Residual chloride set by reversible hydrolysis

1. Premises and results

In the water step of an atomic layer deposition cycle with a metal chloride precursor, chloride ligands on the surface are exchanged for hydroxyl groups:

M–Cl + H₂O ⇌ M–OH + HCl.   (1)

M is a metal atom bound to the solid. A site is one ligand position, so a metal atom with two exchangeable ligands counts as two sites. The chloride fraction θ is the fraction of sites that carry Cl, and θ₀ is its value at the start of the step. The partial pressures of water and hydrogen chloride are p_W and p_HCl, and the gas ratio is r = p_HCl/p_W. The water exposure is E = ∫p_W dt, counted from the start of the step.

Energies are taken per molecule, T is the absolute temperature and k_B is Boltzmann's constant. ΔG° is the standard free energy of reaction (1) read from left to right, with both gases at the same standard pressure p°. The equilibrium constant K = exp(−ΔG°/k_BT) is a pure number.

The premises are the following.

P1. The surface has a fixed, large number N of equivalent, independent sites. Each carries either Cl or OH, and (1) is the sole reaction during the water step.

P2. Water and HCl are ideal gases, uniform in composition over the surface and at the same constant temperature as the surface.

P3. A Cl site is hydrolysed at the rate k_f p_W, and an OH site is chlorinated at the rate k_r p_HCl. The positive coefficients k_f and k_r do not depend on θ or on the pressures.

P4 (for results C and D). The surface lies in a closed volume V, which is filled with w > 0 water molecules per site and no HCl, at a starting fraction 0 < θ₀ ≤ 1. When the volume is evacuated, both gases are removed in the same proportion.

P5 (for result E). The precursor is a tetrachloride MCl₄. Each precursor pulse turns every OH group left by the preceding water step into an M–O–M bridge and releases one HCl per group. The chlorine atoms of that pulse that are not released form the N sites of the next water step, which therefore starts at θ₀ = 1. Chloride left at the end of a water step is buried and takes no further part. N and the final θ are the same in every cycle.

Result A (equilibrium). Under P1 and P2, a surface in equilibrium with gas of ratio r has the chloride fraction

θ_eq = 1/(1 + K p_W/p_HCl) = r/(r + K).   (2)

Result B (the floor). Under P1 to P3, at constant r and for any shape of the water pulse,

θ = θ_eq + (θ₀ − θ_eq) exp[−k_f E/(1 − θ_eq)].   (3)

A surface that starts above θ_eq stays above it at every finite exposure. If r varies but never falls below a value r_m, a surface that starts above θ_m = r_m/(r_m + K) stays above θ_m.

Result C (trapped by-product). Under P1 to P4, the HCl made by the reaction stops the fall of θ at

θ₁ = 2θ₀/(b + √D),   (4)

where b = 1 + θ₀ + K(w − θ₀) and D = b² − 4(1 − K)θ₀.

Result D (renewal of the gas). If the volume is repeatedly filled, left to reach equilibrium and evacuated, the fractions θₙ after n fills decrease to zero, and

θₙ₊₁/θₙ → 1/(1 + Kw) as n → ∞.   (5)

Result E (film composition). Under P1 and P5, a water step that ends at the fraction θ gives a film with y chlorine atoms and 2 − y/2 oxygen atoms per metal atom, and with an atomic fraction x of chlorine, where

y = 4θ/(2 − θ),   x = 4θ/(6 − θ).   (6)

2. Proof of result A

Let g_Cl and g_OH be the free energies of one site in its two states, each including the internal motions of the ligand. By P1 they are the same for all sites and do not depend on the state of the neighbours. Treat the gas as a reservoir at fixed partial pressures. By P2 its chemical potentials are

μ_W = μ°_W + k_BT ln(p_W/p°),
μ_HCl = μ°_HCl + k_BT ln(p_HCl/p°).

Hydrolysis of one specified site changes the free energy of that site by g_OH − g_Cl, takes one water molecule from the reservoir and adds one HCl molecule to it. The total change is

ε = g_OH − g_Cl + μ_HCl − μ_W = ΔG° + k_BT ln r,

with ΔG° = g_OH − g_Cl + μ°_HCl − μ°_W. The standard pressure cancels from the logarithms because one gas molecule is consumed for each one produced. The Boltzmann weight of an OH site relative to a Cl site is therefore

z = exp(−ε/k_BT) = K/r.

A configuration with j hydroxyl sites has the weight zʲ, since the free energies of independent sites add. There are N!/[j!(N − j)!] such configurations. The binomial theorem gives the partition sum over j = 0, …, N:

Ξ = Σ N!/[j!(N − j)!] zʲ = (1 + z)ᴺ.

The mean number of hydroxyl sites is

⟨j⟩ = z d(ln Ξ)/dz = Nz/(1 + z).

The remaining sites carry chloride, so θ_eq = 1 − ⟨j⟩/N = 1/(1 + z). Inserting z = K/r gives (2). Its limit for r → 0 is θ_eq = 0.

An equivalent form is the law of mass action for the exchange:

θ_eq/(1 − θ_eq) = r/K.   (7)

The pressures enter through their ratio. Multiplying both by the same factor, by compression or by dilution with an inert carrier gas, leaves θ_eq unchanged.

The logarithm of the left side of (7) has the differential dθ_eq/[θ_eq(1 − θ_eq)]. At fixed temperature, therefore,

∂θ_eq/∂(ln r) = θ_eq(1 − θ_eq),

which is positive for r > 0: the equilibrium fraction rises with the gas ratio. At fixed r, the van 't Hoff relation d(ln K)/dT = ΔH°/(k_BT²), with ΔH° the standard enthalpy of (1), gives

∂θ_eq/∂T = −θ_eq(1 − θ_eq) ΔH°/(k_BT²).

Heating at fixed gas ratio lowers θ_eq if the hydrolysis is endothermic and raises it if the hydrolysis is exothermic.

3. Proof of result B

By P3, chloride is lost from the fraction θ of the sites and restored on the fraction 1 − θ:

dθ/dt = −k_f p_W θ + k_r p_HCl (1 − θ).   (8)

At equilibrium the right side vanishes. Together with (7) this requires

k_f/k_r = r(1 − θ_eq)/θ_eq = K.   (9)

The coefficients do not depend on θ or on the pressures, so (9) holds away from equilibrium as well.

Collecting the terms in θ turns (8) into dθ/dt = −λθ + k_r p_HCl, where

λ = k_f p_W + k_r p_HCl = k_f p_W (1 + r/K) = k_f p_W/(1 − θ_eq).

The second form uses (9), and the third uses 1 − θ_eq = K/(r + K). By (9) again, k_r p_HCl/λ = r/(r + K) = θ_eq. Hence

dθ/dt = −λ(θ − θ_eq),   (10)

where λ and θ_eq are evaluated at the instantaneous pressures.

Let r be constant. Then θ_eq is constant, and with dE = p_W dt equation (10) becomes

d(θ − θ_eq)/dE = −[k_f/(1 − θ_eq)] (θ − θ_eq).

Integration from θ = θ₀ at E = 0 gives (3). The exponential in (3) is positive, so θ − θ_eq keeps its initial sign. For θ₀ > θ_eq the fraction falls towards θ_eq and does not cross it. For θ₀ < θ_eq the same gas chlorinates the surface, and θ rises towards θ_eq. A longer pulse, a higher pressure at the same ratio, or a common increase of k_f and k_r changes the exponent of (3) and leaves the limit where it is.

For θ₀ > 2θ_eq > 0, the two terms on the right of (3) become equal at the exposure

E_c = [(1 − θ_eq)/k_f] ln[(θ₀ − θ_eq)/θ_eq].   (11)

At that point θ = 2θ_eq, so all further exposure at the same ratio lowers θ by less than a factor of two. For r > 0, a curve of θ against exposure thus saturates while chloride is still present.

Now let r vary with time, subject to r ≥ r_m. Since θ_eq rises with r, θ_eq ≥ θ_m at all times. Define Λ(t) = ∫λ dt, counted from the start of the step. The product rule and (10) give

d/dt [(θ − θ_m) exp Λ] = λ [−(θ − θ_eq) + (θ − θ_m)] exp Λ
= λ (θ_eq − θ_m) exp Λ ≥ 0.

The bracket on the left cannot decrease from its initial value θ₀ − θ_m. Therefore

θ − θ_m ≥ (θ₀ − θ_m) exp(−Λ).

For θ₀ > θ_m the right side is positive at every finite Λ, which completes the proof of result B.

4. Proof of result C

In a closed volume the gas ratio is set by the reaction itself. When the chloride fraction has fallen from θ₀ to θ, a net number N(θ₀ − θ) of exchanges has taken place. Each has consumed one water molecule and produced one HCl molecule. With P = Nk_BT/V, the pressure of one gas molecule per site, the ideal gas law gives

p_W = P(w − θ₀ + θ),   p_HCl = P(θ₀ − θ).   (12)

Neither pressure can be negative, and θ cannot be negative. The allowed interval is therefore θ_L ≤ θ ≤ θ₀, where θ_L is the larger of 0 and θ₀ − w.

Inserting (12) into (8) and using k_f = Kk_r gives

dθ/dt = k_r P f(θ),   (13)

f(θ) = (θ₀ − θ)(1 − θ) − Kθ(w − θ₀ + θ).

Multiplying out,

f(θ) = (1 − K)θ² − bθ + θ₀,

with b as defined under (4).

At the upper end of the interval, f(θ₀) = −Kθ₀w < 0. At the lower end the term containing K vanishes, because either θ or w − θ₀ + θ is zero there, and f(θ_L) = (θ₀ − θ_L)(1 − θ_L) > 0. A polynomial of degree at most two that has opposite signs at the ends of an interval has a single root inside it. Call this root θ₁. Since f passes from positive to negative values, its slope f′(θ₁) is negative.

To find the root, use f(θ₁) = 0 in the form (1 − K)θ₁² = bθ₁ − θ₀. The square of the slope is then

[2(1 − K)θ₁ − b]² = 4(1 − K)(bθ₁ − θ₀) − 4(1 − K)bθ₁ + b² = D.

The slope is negative, so

2(1 − K)θ₁ − b = −√D.

Multiply this equation by θ₁ and eliminate (1 − K)θ₁² once more. The result is bθ₁ − 2θ₀ = −θ₁√D, which rearranges to (4). No division by 1 − K has been made, so (4) includes the case K = 1.

It remains to show that θ approaches θ₁ from above. Put u = θ − θ₁ and u₀ = θ₀ − θ₁ > 0. Expanding f about its root turns (13) into

du/dt = k_r P [−u√D + (1 − K)u²].

The reciprocal 1/u obeys the linear equation

d(1/u)/dt = γ/u − k_r P(1 − K),   γ = k_r P√D.

Its solution is 1/u = (1 − K)/√D + [1/u₀ − (1 − K)/√D] exp(γt). Inverting,

θ = θ₁ + u₀√D exp(−γt)/[√D − (1 − K)u₀(1 − exp(−γt))].   (14)

The denominator is linear in 1 − exp(−γt), a quantity that runs from 0 to 1. At the first end the denominator is √D. At the second it is √D − (1 − K)u₀ = −f(θ₀)/u₀. Both values are positive, so it is positive throughout. Hence θ > θ₁ at every finite time, and θ → θ₁ as t → ∞. This proves result C.

The condition f(θ₁) = 0 is equation (7) with the ratio that the trapped gas has reached,

r₁ = (θ₀ − θ₁)/(w − θ₀ + θ₁).   (15)

The closed-volume floor is thus the equilibrium fraction (2) at r = r₁. Because θ₁ > θ_L ≥ 0, chloride remains even when w > θ₀, that is, when the volume holds more than enough water to react with every Cl site.

Solving f(θ₁) = 0 for w gives the supply that places the floor at a chosen value θ₁:

w = (θ₀ − θ₁) + (θ₀ − θ₁)(1 − θ₁)/(Kθ₁).   (16)

The first term is the water consumed. The second is the water that has to remain in the gas to balance the reverse reaction of the trapped HCl. For w → ∞ at fixed K, both b/w and √D/w tend to K, and (4) gives wθ₁ → θ₀/K. The floor of a single fill therefore falls as the inverse first power of a large water supply.

5. Proof of result D

At the end of a fill the two terms on the right of (8) cancel. Evacuation under P4 multiplies both pressures by the same factor, so the terms continue to cancel and θ does not change. The next fill starts from the fraction θₙ, with w water molecules per site and no HCl. Result C applies with θₙ in place of θ₀, so θₙ₊₁ follows from (4) and satisfies

(θₙ − θₙ₊₁)(1 − θₙ₊₁) = Kθₙ₊₁(w − θₙ + θₙ₊₁),   (17)

with 0 < θₙ₊₁ < θₙ.

The sequence decreases and is bounded below, so it has a limit θ_∞. Taking the limit in (17) gives 0 = Kwθ_∞. Since K and w are positive, θ_∞ = 0.

By (4), the ratio of successive values is θₙ₊₁/θₙ = 2/(b + √D), with b and D evaluated at θₙ. As θₙ → 0, both b and √D tend to 1 + Kw. The ratio tends to 1/(1 + Kw), which is (5).

The chloride thus falls geometrically in the limit of many fills, whereas it falls as 1/w in the limit of one large fill. Each evacuation removes the chlorine that the preceding fill transferred to the gas. Each new fill starts at r = 0, so no positive lower bound r_m exists, and result B imposes no positive floor on the sequence.

6. Proof of result E

Let G be the number of metal atoms added in one cycle. They arrive with 4G chlorine atoms. By P5 the precursor pulse meets N(1 − θ) hydroxyl groups and releases the same number of HCl molecules, while N chlorine atoms stay on the surface as the new sites. The chlorine balance of the pulse is

4G = N(1 − θ) + N,   so that   G = N(2 − θ)/4.

In each cycle the film gains G metal atoms, N(1 − θ) oxygen atoms from the consumed hydroxyl groups, and Nθ buried chlorine atoms. The hydrogen of those hydroxyl groups leaves as HCl. The number of chlorine atoms per metal atom is

y = Nθ/G = 4θ/(2 − θ),

and the number of oxygen atoms per metal atom is

N(1 − θ)/G = 4(1 − θ)/(2 − θ) = 2 − y/2.

The film gains G + N = N(6 − θ)/4 atoms in all, so the atomic fraction of chlorine is x = Nθ/(G + N) = 4θ/(6 − θ). This proves (6).

The derivative dx/dθ = 24/(6 − θ)² is positive, so a floor on θ is also a floor on x. A target content x*, with 0 < x* < 4/5, corresponds by (6) to the chloride fraction

θ* = 6x*/(4 + x*).   (18)

At constant gas ratio, (3) shows that a finite exposure reaches this target from θ₀ = 1 if and only if θ_eq < θ*. By (7) that condition is r < Kθ*/(1 − θ*), or

r < 6Kx*/(4 − 5x*).   (19)

7. Numerical illustration: HfO₂ from HfCl₄ and water at 300 °C

Take M = Hf, T = 573.15 K and θ₀ = 1. The model surface has three assumed parameters: a standard free energy ΔG° = 0.1 eV, a site density σ = 5 nm⁻², and a probability s = 0.0001 that a water molecule striking a fully chlorinated surface reacts. All the values below belong to this model under P1 to P5. The water pressure is p_W = 100 Pa, and the target chlorine content is x* = 0.1 atomic percent.

With k_BT = 0.0494 eV, the equilibrium constant is K = 0.132.

By the kinetic theory of an ideal gas, water molecules of mass m = 18 amu strike unit area at the rate p_W/√(2πmk_BT). The hydrolysis rate per unit area is sθ times this flux, and by P3 it is also σk_f p_W θ. Therefore

k_f = s/[σ√(2πmk_BT)] = 0.519 Pa⁻¹ s⁻¹,

and k_f p_W = 51.9 s⁻¹.

First let the gas be held at the ratio r = 0.001. Equation (2) gives θ_eq = 0.00752, and (6) gives a floor of 0.502 atomic percent chlorine. By (11), θ is twice its floor at E_c = 9.34 Pa s, which takes 0.0934 s. This gas cannot reach the target at any exposure, because (19) requires r < 1.98 × 10⁻⁴.

Next let the surface be enclosed, with a gas volume per unit surface area of ℓ = 5 cm, and let the volume be filled with pure water at the same initial pressure. The supply per site is

w = p_W ℓ/(σk_BT) = 126,

and P = p_W/w = 0.791 Pa. Equation (4) gives θ₁ = 0.0540. The reaction consumes 0.749 % of the water, and by (15) the HCl it releases raises the gas ratio to r₁ = 0.00754. The rate constant in (14) is γ = 57.4 s⁻¹.

The table gives θ against time for gas kept free of HCl and for gas at the fixed ratio, both from (3), and for the closed volume, from (14).

t (s)     r = 0     r = 0.001     closed volume
0.05     0.0747     0.0802     0.110
0.1     0.00558     0.0128     0.0572
0.2     3.12 × 10⁻⁵     0.00755     0.0540
0.4     9.72 × 10⁻¹⁰     0.00752     0.0540

In the last row the two cases with HCl have reached their floors to the figures shown, while the HCl-free value continues to fall exponentially.

The solutions (3) and (14) give the whole approach to these floors, plotted here as θ against time on a logarithmic θ axis for the three cases of the table, at 300 °C and an initial water pressure of 100 Pa. The curves fall together at first, but the closed volume levels off at θ₁ = 0.0540 and the gas held at r = 0.001 levels off at θ_eq = 0.00752. Only the HCl-free curve, a straight line, crosses the fraction θ* = 0.00150 that corresponds by (18) to the target chlorine content.

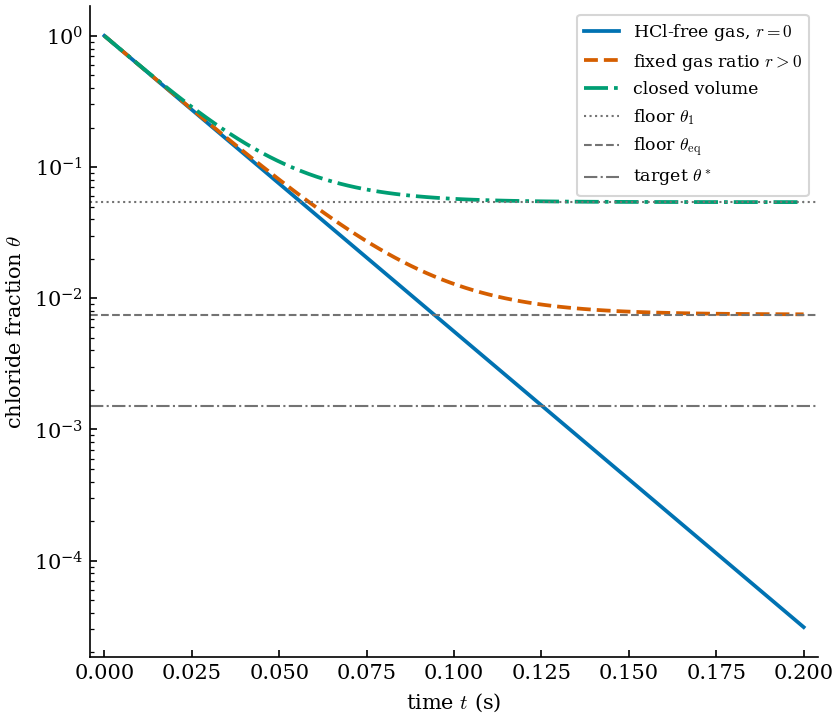

Finally let the water step consist of several fills of the same closed volume, each carried to equilibrium and followed by evacuation. Repeated use of (4), followed by (6), gives:

fills n     θₙ     chlorine (atomic percent)
1     0.0540     3.64
2     0.00305     0.203
3     1.72 × 10⁻⁴     0.0115

The ratio θ₃/θ₂ is 0.05654, and the limiting ratio (5) is 0.05654. By (18) the target corresponds to θ* = 0.00150, which two fills miss and three fills meet. The three fills supply 3w = 379 water molecules per site. By (16), a single fill that keeps its HCl needs 5040 molecules per site to bring its floor down to θ*, which is 13.3 times as much water.